First-order current convergence at a contact edge

Premises and notation

A conductor of uniform, isotropic conductivity σ has a rectangular cross-section Ω of height t and a width b normal to it. Nothing varies along the width. Lengths in Ω are measured in units of t. Two boundary segments C₀ and C₁, which do not touch and each lie within one side, are ideal contacts: equipotentials at 0 and V with no interface resistance. The rest of the boundary is insulating. The potential is Vu, where u is the finite-energy solution of

∇²u = 0 in Ω, u = 0 on C₀, u = 1 on C₁, ∂u/∂ν = 0 elsewhere on the boundary,

with ν the outward normal. Define a(v,w) = ∫∇v·∇w dx dy over Ω and the energy norm ‖v‖ = a(v,v)^(1/2). A contact edge is an end of a contact that lies inside a side of Ω.

Meshes are conforming triangulations with a node at each end of each contact. They are quasi-uniform: every triangle has diameter at most h and altitudes at least γh, with γ > 0 fixed. The finite-element solution u_h is continuous, is linear on each triangle, takes the contact values, and satisfies a(u_h,v) = 0 for every such piecewise linear v that vanishes on both contacts. The letters c and C denote positive constants independent of h.

Problem 1. Find the potential near a contact edge.

Solution. Take polar coordinates about an edge of C₁, with θ = 0 along the contact and θ = π along the insulating surface. The harmonic function r^α sin αθ vanishes at θ = 0. Its normal derivative vanishes at θ = π if cos απ = 0, so α is half an odd integer. Its energy near the edge is proportional to ∫r^(2α−1) dr, which is finite for α > 0. The angular functions with α = 1/2, 3/2, … are complete on (0,π), so near the edge

1 − u = A s + A₁ r^(3/2) sin(3θ/2) + …, s = r^(1/2) sin(θ/2). (1)

At an edge of C₀, replace 1 − u by u. The amplitude A is set by the whole geometry. Since s = Im √z with z = x + iy = r e^(iθ),

∇s = (−sin(θ/2), cos(θ/2))/(2√r), |∇s|² = 1/(4r), |D²s|² = 1/(8r³), (2)

where |D²s|² is the sum of the squares of the four second derivatives. For A ≠ 0 the current density diverges as r^(−1/2).

At all other boundary points, the right-angled corners included, odd reflection about the contact value across a contact and even reflection across an insulating side continue u as a harmonic function. Its second derivatives are therefore bounded away from the edges.

Problem 2. Relate the conductance error to the energy-norm error and find its sign.

Solution. The current is σbV times the integral of ∂u/∂ν over C₁. By Green's identity this integral equals a(u,u); a half-circle of radius ε around an edge contributes O(ε^(1/2)), which vanishes as ε → 0. The conductance is thus σbg, with

g = ‖u‖².

Let χ be the piecewise linear function equal to 1 at the nodes of C₁ and 0 at all other nodes. Define the discrete current as the sum of the nodal currents on C₁, which is σbV g_h with g_h = a(u_h,χ). Since u_h − χ vanishes on both contacts, g_h = ‖u_h‖².

Let v be any piecewise linear function with the contact values. Then v − u vanishes on both contacts, Green's identity gives a(u, v − u) = 0, and

‖v‖² = g + ‖v − u‖². (3)

Setting v = u_h gives

g_h − g = ‖u − u_h‖² ≥ 0. (4)

The discrete conductance lies above the true one. Likewise a(u_h, v − u_h) = 0 gives ‖v‖² = g_h + ‖v − u_h‖² ≥ g_h. With (3) and (4),

‖u − u_h‖ ≤ ‖u − v‖. (5)

Problem 3. Show that ‖u − u_h‖² ≤ Ch.

Solution. In (5) take for v the nodal interpolant of u. Split the triangles into two groups.

Triangles that come within a distance h of an edge lie in r ≤ 2h. There (2) gives

∫|∇s|² dx dy = π ∫ from 0 to 2h of (1/(4r)) r dr = πh/2,

and the higher terms of (1) add O(h³). The nodal values differ from the contact value by at most Ch^(1/2), and the altitudes are at least γh, so |∇v| ≤ Ch^(−1/2). The area is at most 2πh². Both u and v therefore have energy at most Ch on these triangles, and so has u − v.

On each remaining triangle u has square-integrable second derivatives. The standard interpolation estimate for shape-regular triangles bounds the energy of u − v there by Ch² ∫|D²u|² dx dy. Between r = h and a fixed radius r₀,

∫|D²s|² dx dy = (π/8)(1/h − 1/r₀).

The higher terms of (1) have square-integrable second derivatives, and so has u on the rest of Ω. This group contributes at most Ch²(1/h + 1). Adding the two groups gives ‖u − u_h‖² ≤ Ch for h ≤ 1.

Problem 4. Show that the order cannot be higher when A ≠ 0.

Solution. Let ρ be the smallest altitude from the edge node among the triangles that meet there, so γh ≤ ρ ≤ h. These triangles cut the half-disc r < ρ into sectors whose angles β add up to π. On each sector ∇u_h is a constant vector.

The constant vector closest to ∇s in the mean square is the mean of ∇s. For a sector, (2) gives

area = βρ²/2, ∫|∇s|² dx dy = βρ/4, |∫∇s dx dy| = (4/3) ρ^(3/2) sin(β/4).

The least squared error is the second quantity minus the square of the third divided by the area:

ρ[β/4 − 32 sin²(β/4)/(9β)] ≥ ρβ(1/4 − 2/9) = ρβ/36,

where sin(β/4) ≤ β/4 was used. The sectors together give at least πρ/36. The higher terms of (1) have norm O(ρ^(3/2)) on the half-disc, so the triangle inequality and (4) yield

g_h − g ≥ πA²ρ/36 − O(ρ²). (6)

Combine this with Problem 3. If A ≠ 0 at one edge or more, then for small enough h

√(ch) ≤ ‖u − u_h‖ ≤ √(Ch), ch ≤ g_h − g ≤ Ch. (7)

The energy-norm error is of order h^(1/2). The conductance, and with it the current at fixed voltage, converges from above at first order.

Problem 5. A film of thickness t and length 4t carries two contacts on its top face, one at each end and each of length t. Find its resistance and the edge amplitude.

Solution. By symmetry the plane midway between the contacts is an equipotential at half the applied voltage. Take one half as Ω: −1 < x < 1, with depth 0 < y < 1. The midplane x = −1 is C₀. The segment 0 < x < 1, y = 0 is C₁, with its edge at the origin. The two halves are in series, so the film has the resistance

R = 2/(σbg). (8)

Let K(m) = ∫ from 0 to π/2 of (1 − m sin²φ)^(−1/2) dφ, and K₀ = K(1/2). The Schwarz–Christoffel map

z = (1/K₀) ∫ from 0 to ζ of [(1 − τ²)(1 − τ²/2)]^(−1/2) dτ

takes the upper half of the ζ plane to a rectangle of half-length 1 and depth K(1 − 1/2)/K₀ = 1, which is Ω. The corners correspond to ζ = ±1 and ±√2. Hence C₁ is the interval [0, 1] and C₀ is [−√2, −1]. A second map,

w = ∫ from 0 to ζ of [(τ + √2)(τ + 1) τ (1 − τ)]^(−1/2) dτ,

takes the half-plane to a rectangle in which the contacts are two whole opposite sides. The complete elliptic integrals between neighbouring roots give these sides the length 2^(1/4) K(m) and the separation 2^(1/4) K(1 − m), where m = (2 − √2)/4 is the cross-ratio of the four roots. In this rectangle the field is uniform:

1 − u = Im w/[2^(1/4) K(1 − m)].

Conformal maps preserve the energy, so

g = K(m)/K(1 − m) = 0.68063.

Near the edge ζ ≈ K₀z and w ≈ 2^(3/4) √ζ. Comparison with (1) gives

A = √(2K₀)/K(1 − m) = 0.802.

The amplitude is not zero, so (7) applies.

Problem 6. Find g_h for this half-film on a square grid of spacing 1/n, with the squares cut by parallel diagonals, so that h = √2/n.

Solution. A triangle with the value v₀ at its right angle and v₁, v₂ at the other corners has the energy [(v₁ − v₀)² + (v₂ − v₀)²]/2. The mesh is therefore a resistor network. Interior grid links have conductance 1, boundary links 1/2, and diagonals 0.

Number the nodes p = 0, …, 2n from the midplane and j = 0, …, n from the top. The modes

sin(q_ℓ p) cosh(κ_ℓ(n − j)), q_ℓ = (ℓ + 1/2)π/(2n), cosh κ_ℓ = 2 − cos q_ℓ,

with ℓ = 0, …, 2n − 1, vanish on the midplane and conserve current at all other nodes with j > 0. The current fed into top node p is

ω_p sin(q_ℓ p) [(2 − cos q_ℓ) cosh(nκ_ℓ) − cosh((n − 1)κ_ℓ)],

where ω_p = 1 for p < 2n and ω_p = 1/2 for p = 2n. This equals ω_p λ_ℓ times the potential of the node, with

λ_ℓ = sinh κ_ℓ tanh(nκ_ℓ).

The sines are orthogonal under the weights ω_p, each with squared norm n. A unit current fed into top node p′ thus produces at top node p the potential

Z(p,p′) = (1/n) Σ_ℓ sin(q_ℓ p) sin(q_ℓ p′)/λ_ℓ.

Current is fed in at the contact nodes p = n, …, 2n, all at potential 1. Restrict Z to these nodes and write g(n) for g_h. Then

g(n) = sum of all entries of Z⁻¹. (9)

Problem 7. Apply the results to two tungsten contacts on a TiN film with the geometry of Problem 5, t = 20 nm and b = 1000 nm. As a model, take the tungsten as ideal contacts and the TiN as a uniform, isotropic conductor with an assumed σ = 5 × 10⁵ S/m. Find the resistance, its mesh error and the effect of extrapolation.

Solution. Equation (8) gives the model's resistance R = 5.877 Ω. The mesh gives R(n) = 2/(σb g(n)), with g(n) from (9). The relative conductance error is g(n)/g − 1, and the energy-norm error on the half-film follows from (4).

n | spacing t/n (nm) | R(n) (Ω) | conductance error (%) | ‖u − u_h‖ | n[g(n) − g]
2 | 10 | 5.192 | 13.2 | 0.300 | 0.1795
4 | 5 | 5.514 | 6.59 | 0.212 | 0.1793
8 | 2.50 | 5.690 | 3.29 | 0.150 | 0.1791
16 | 1.25 | 5.782 | 1.64 | 0.106 | 0.1789

Each mesh overestimates the current and underestimates the resistance, as (4) requires. On this grid ρ = 1/(√2 n), so the leading term of (6), multiplied by n, is πA²/(36√2) = 0.0397. Every entry of the last column exceeds it.

The two finest meshes give the convergence order

log₂[(g(8) − g)/(g(16) − g)] = 1.001

for the conductance, and half of this, 0.501, for the energy norm. The orders in (7) are 1 and 1/2.

The two orders in (7) appear as slopes when the errors g(n) − g and ‖u − u_h‖ of the half-film are plotted against n on logarithmic axes. Lines of slope −1 and −1/2, drawn through the values for the finest mesh, fit the other meshes down to n = 2. The leading term of the lower bound (6), 0.0397/n, runs parallel to the conductance error and lies below it by a factor of about 4.5.

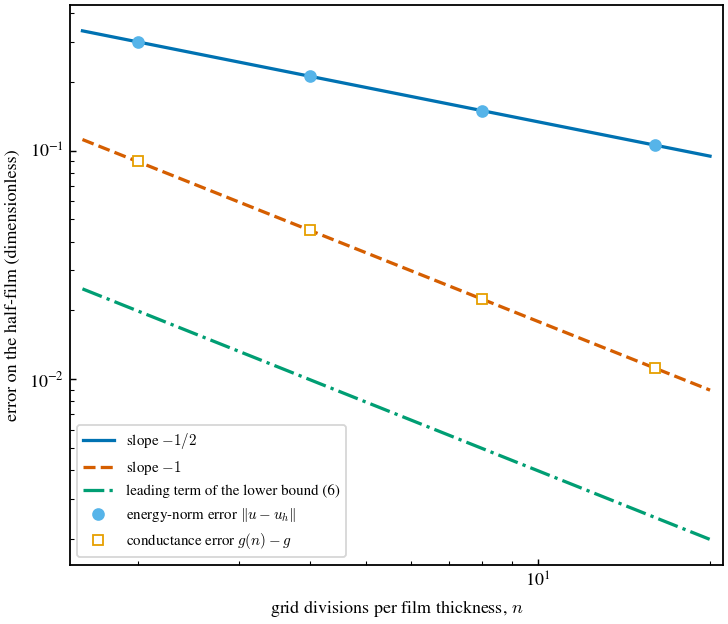

For an error of the form C/n, the combination 2g(2n) − g(n) removes the error. The combination [4g(2n) − g(n)]/3, built for an error proportional to 1/n², leaves C/(3n), which is two thirds of the error on the finer mesh. With n = 8, the second-order formula leaves a conductance error of 1.1 %. The first-order formula leaves an error of magnitude 0.0029 % and gives 5.877 Ω for the model's resistance between the two tungsten contacts.